PULSE-WIDTH WINDOW FOR MULTI-ROW SRAM BITLINE LOGIC

1. Result

Several wordlines of an SRAM array are pulsed together, and each bitline reports a logic function of the cells connected to it. Let Vs be the bitline drop required for sensing, and Vd the drop at which a stored one begins to be endangered. Let Imin and Imax be the least and greatest discharge currents of a cell, and let k be the largest number of cells that can discharge a bitline while another activated cell holds a one on it.

With constant cell currents and equal bitline capacitances C, a pulse width t serves every column if and only if

C·Vs/Imin ≤ t < C·Vd/(k·Imax).   (1)

Such a width exists if and only if

k < K, where K = (Vd/Vs)·(Imin/Imax).   (2)

The capacitance sets the position of the window on the time axis and cancels from the condition for its existence. If n rows are activated and all data patterns are allowed, then k = n − 1, so the condition on the number of rows is n < K + 1.

Wordline underdrive acts on both factors of K. In the transistor model of section 5 it raises Vd and lowers Imin/Imax, and K has a single maximum as a function of the underdrive.

2. Premises and conventions

Cell and bitlines. Each cell has two complementary storage nodes, Q and Q′. Access transistors connect Q to bitline B and Q′ to bitline B′. A stored one means that Q is at the supply voltage VDD and Q′ is at ground; a stored zero is the reverse. Both bitlines are precharged to VDD and then disconnected from the precharge circuit. The drop D of a bitline is VDD minus its voltage, so D ≥ 0 and D = 0 at the start.

Pulse. All n activated wordlines, with n ≥ 2, receive the same rectangular pulse of width t. The width is fixed in advance and is shared by all columns.

Discharge. An activated cell with Q low draws a current from B. This current is constant in time while D < Vd, and it lies between Imin and Imax, both positive. A cell with Q high draws no current from B while D < Vd. Unselected cells draw none. A bitline does not recharge during the pulse.

Range of currents. The design must serve every assignment of currents within the stated range. In particular, it must serve a column whose one discharging cell has current Imin, and a column whose k discharging cells all have current Imax.

Sensing. A bitline with D ≥ Vs at the end of the pulse is read as low. A bitline with D = 0 is read as high. Here Vs > 0.

Survival. A stored one is accepted as safe if and only if D < Vd on its bitline throughout the pulse.

Symmetry. On B′ the two data values exchange roles: cells storing one discharge it, and cells storing zero have their high node on it. The same values of Vs, Vd, Imin, Imax and C apply to B′. A proof for B therefore also covers B′.

Logic function. B remains high if and only if all activated cells store one, which is the AND of the stored bits. B′ remains high if and only if all of them store zero, which is the NOR.

3. Proof of the window

Step 1: the drop. Let j cells with currents I₁, …, Iⱼ discharge B. Charge conservation on the disconnected bitline gives

C·dD/dt = I₁ + … + Iⱼ.

The right-hand side is constant while D < Vd. Integration from D = 0 at t = 0 gives

D(t) = (I₁ + … + Iⱼ)·t/C, while D < Vd.   (3)

Step 2: the number of dischargers. Survival on B concerns a column in which at least one of the n activated cells has Q high. At most n − 1 cells then discharge B, and the data pattern with a single stored one reaches this number. Hence k = n − 1. If all n cells discharge B, no high node is connected to B, and the survival condition places no limit on its drop.

Step 3: necessity. Suppose that a width t serves every column. The column with k cells of current Imax must keep D < Vd. By (3) this requires

k·Imax·t/C < Vd, hence t < C·Vd/(k·Imax).

Since Imin ≤ k·Imax, the column with one cell of current Imin also stays below Vd, so (3) applies to it. Its drop at the end of the pulse is Imin·t/C. Sensing requires

Imin·t/C ≥ Vs, hence t ≥ C·Vs/Imin.

These are the two bounds in (1).

Step 4: sufficiency. Suppose that t satisfies (1), and consider any column.

With no discharging cell, D = 0 and the bitline is read as high.

With j discharging cells, where 1 ≤ j ≤ k, the total current lies between Imin and k·Imax. The upper bound in (1) keeps D below Vd throughout the pulse, so every stored one on this bitline survives. The lower bound gives D ≥ Imin·t/C ≥ Vs at the end, so the bitline is read as low.

With all n cells discharging, there are two cases. If D stays below Vd, then (3) gives D ≥ Imin·t/C ≥ Vs. If D reaches Vd, it has passed Vs, because Vs ≤ Imin·t/C ≤ k·Imax·t/C < Vd. Since the bitline does not recharge, it is read as low in both cases.

Every column is served, which proves (1).

Step 5: existence. Denote the bounds in (1) by t₁ = C·Vs/Imin and t₂ = C·Vd/(k·Imax). The interval t₁ ≤ t < t₂ contains a point if and only if t₁ < t₂. Division by the positive t₁ gives

t₂/t₁ = (Vd/Vs)·(Imin/Imax)/k = K/k.   (4)

The interval is therefore non-empty if and only if k < K, which proves (2). The factor C is common to both bounds and cancels in (4).

For two rows, k = 1, and the condition becomes Vd/Vs > Imax/Imin: the ratio of the permitted drops must exceed the ratio of the extreme currents.

4. Two consequences

Tolerance of the pulse width. Let the nominal width be t₀ and let the actual width lie anywhere from (1 − ε)·t₀ to (1 + ε)·t₀, with 0 ≤ ε < 1. Both ends must lie in the window:

(1 − ε)·t₀ ≥ t₁ and (1 + ε)·t₀ < t₂.

A suitable t₀ exists if and only if t₁/(1 − ε) < t₂/(1 + ε), that is, (1 + ε)/(1 − ε) < K/k. Solving for ε gives

ε < (K − k)/(K + k).   (5)

The midpoint t₀ = (t₁ + t₂)/2 permits every ε in this range, because (t₂ − t₁)/(t₂ + t₁) is the same fraction by (4). The permitted relative error is therefore also independent of C.

Unequal capacitances. Let the bitline capacitances range from Ca to Cb, with any combination of current and capacitance allowed. The slowest sensing occurs at Cb and the fastest approach to Vd at Ca. Repeating steps 3 to 5 with these extremes gives

k < K·Ca/Cb.   (6)

A common scaling of all capacitances leaves (6) unchanged, whereas a spread between them lowers the bound.

5. Wordline underdrive

Model. The wordline is raised to VDD − U, where U ≥ 0 is the underdrive. The access transistors are n-channel devices with the square-law characteristic and the same gain factor β. Their threshold voltages lie between VT − δ and VT + δ, with 0 < δ < VT, and do not depend on bias. A transistor whose gate-source voltage does not exceed its threshold carries no current. The low storage node of each cell is held at ground, and the high node is held at VDD as long as its access transistor is off. A stored one is counted as endangered when its access transistor can begin to conduct. The sensing requirement Vs does not depend on U.

Define the mean overdrive

W = VDD − VT − U.

The range considered is W > δ, so that every discharging cell conducts.

Disturb limit. Consider a cell with Q high. The lower terminal of its access transistor is the bitline, at VDD − D, and this terminal acts as the source. The gate-source voltage is

(VDD − U) − (VDD − D) = D − U.

A transistor with threshold v begins to conduct when D exceeds U + v. The lowest threshold gives the limit for the array:

Vd = U + VT − δ = VDD − δ − W.   (7)

Each increase in U thus raises Vd by the same amount.

Constancy of the current. In a discharging cell the source is at ground, the gate at VDD − U and the drain at VDD − D. The transistor is saturated when its drain-source voltage is at least its overdrive:

VDD − D ≥ VDD − U − v, that is, D ≤ U + v.

Since v ≥ VT − δ, this holds for every cell when D ≤ Vd. The model therefore satisfies the constant-current premise throughout the window.

Current spread. The saturation current is (β/2)·(VDD − U − v)². The highest and lowest thresholds give

Imin = (β/2)·(W − δ)², Imax = (β/2)·(W + δ)².   (8)

Their ratio is ((W − δ)/(W + δ))². It increases with W, because (W − δ)/(W + δ) = 1 − 2δ/(W + δ). Underdrive reduces W and therefore widens the relative current spread.

Combined effect. Inserting (7) and (8) in (2) gives

K = [(VDD − δ − W)/Vs]·[(W − δ)/(W + δ)]².   (9)

The logarithmic derivative is

d ln K/dW = −1/(VDD − δ − W) + 2/(W − δ) − 2/(W + δ)
          = −1/(VDD − δ − W) + 4δ/(W² − δ²).   (10)

The first term is the relative change of Vd, and the second is that of the current ratio. For δ < W < VDD − δ both denominators are positive, so the derivative has the sign of

4δ·(VDD − δ − W) − (W² − δ²).

This expression decreases strictly with W. It vanishes when W² + 4δW + 3δ² − 4δ·VDD = 0, whose positive root is

W* = √(δ·(4·VDD + δ)) − 2δ.   (11)

The root exceeds δ when VDD > 2δ, which follows from VDD > VT + δ and VT > δ. At W = VDD − δ the expression is negative, so W* also lies below VDD − δ. Thus K rises with W below W* and falls above it.

In terms of underdrive, the maximum lies at

U* = VDD − VT − W*,   (12)

provided that U* ≥ 0. Up to U* the gain in Vd outweighs the loss in current ratio; beyond U* the loss outweighs the gain. If U* < 0, K is greatest without underdrive.

At the maximum, VDD − δ − W* = (W*² − δ²)/(4δ). Substitution in (9) gives

Kmax = (W* − δ)³/[4δ·Vs·(W* + δ)].   (13)

Neither β nor C appears in (9) to (13).

6. Numerical illustration: four rows with an underdriven wordline

Take a model array with a supply of VDD = 0.9 V and a wordline underdrive of U = 0.2 V. The assumed parameters are a mean threshold VT = 0.35 V, a threshold half-spread δ = 0.04 V, a gain factor β = 0.2 mA/V², a bitline capacitance C = 50 fF and a sensing requirement Vs = 0.1 V. The question is whether four rows can be activated together, so that k = 3.

The mean overdrive is W = 0.350 V. Equations (7) and (8) give

Vd = 0.510 V,
Imin = 9.61 µA,
Imax = 15.2 µA,
Imin/Imax = 0.632.

Equation (2) gives K = 3.22. This exceeds 3, so the window exists. Its bounds are

t₁ = C·Vs/Imin = 0.520 ns,
t₂ = C·Vd/(3·Imax) = 0.559 ns.

The midpoint is t₀ = 0.540 ns, and by (5) the permitted relative error of the width is below 3.57 %. At t₀ one weakest cell produces a drop of 0.104 V, which exceeds Vs. Three strongest cells produce 0.492 V, which remains below Vd.

The same array at three underdrives shows the two opposing effects:

Without underdrive: Vd = 0.310 V, Imin/Imax = 0.747, K = 2.32; at most three rows.
U = 0.2 V: Vd = 0.510 V, Imin/Imax = 0.632, K = 3.22; at most four rows.
U = 0.4 V: Vd = 0.710 V, Imin/Imax = 0.335, K = 2.38; at most three rows.

The moderate underdrive opens the four-row window because Vd grows by a larger factor than the current ratio shrinks. The stronger underdrive raises Vd further, but the wider current spread closes the four-row window again.

Equations (11) to (13) place the maximum at U* = 0.248 V, with Kmax = 3.27. This value lies between 3 and 4, so no underdrive in this model permits five rows. Doubling C would double t₁ and t₂ and leave each of these row limits unchanged.

Which underdrives allow four rows to be activated together? The plot shows K from (9) against U, with VDD = 0.9 V, VT = 0.35 V, δ = 0.04 V and Vs = 0.1 V held fixed. The curve lies above k = 3 only for U between about 0.13 V and 0.34 V, and even at U* it stays below k = 4.

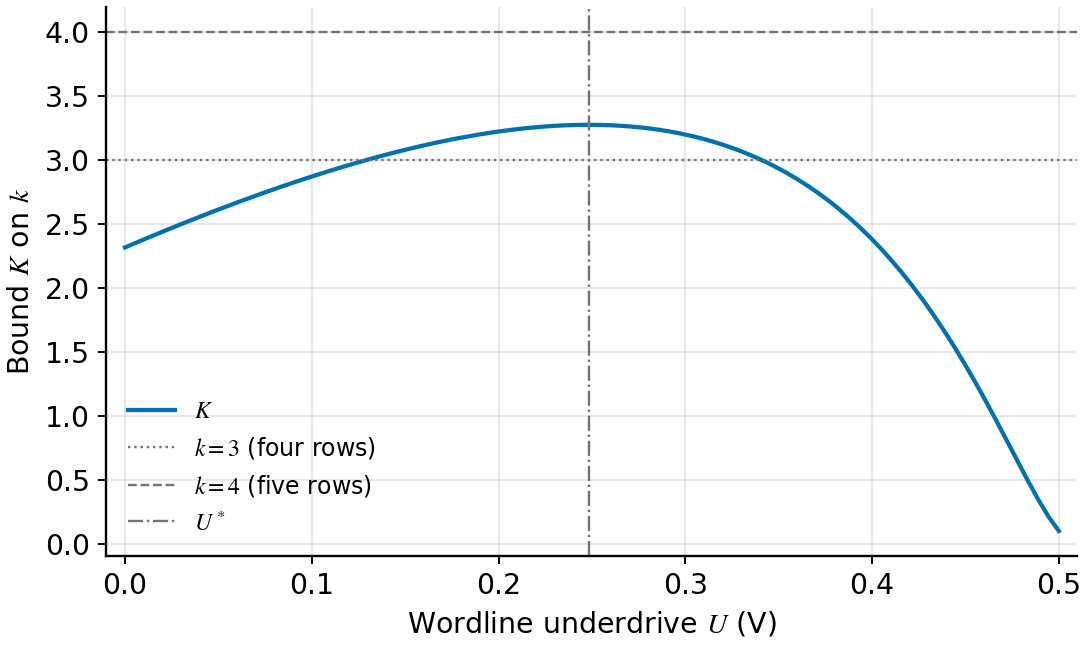

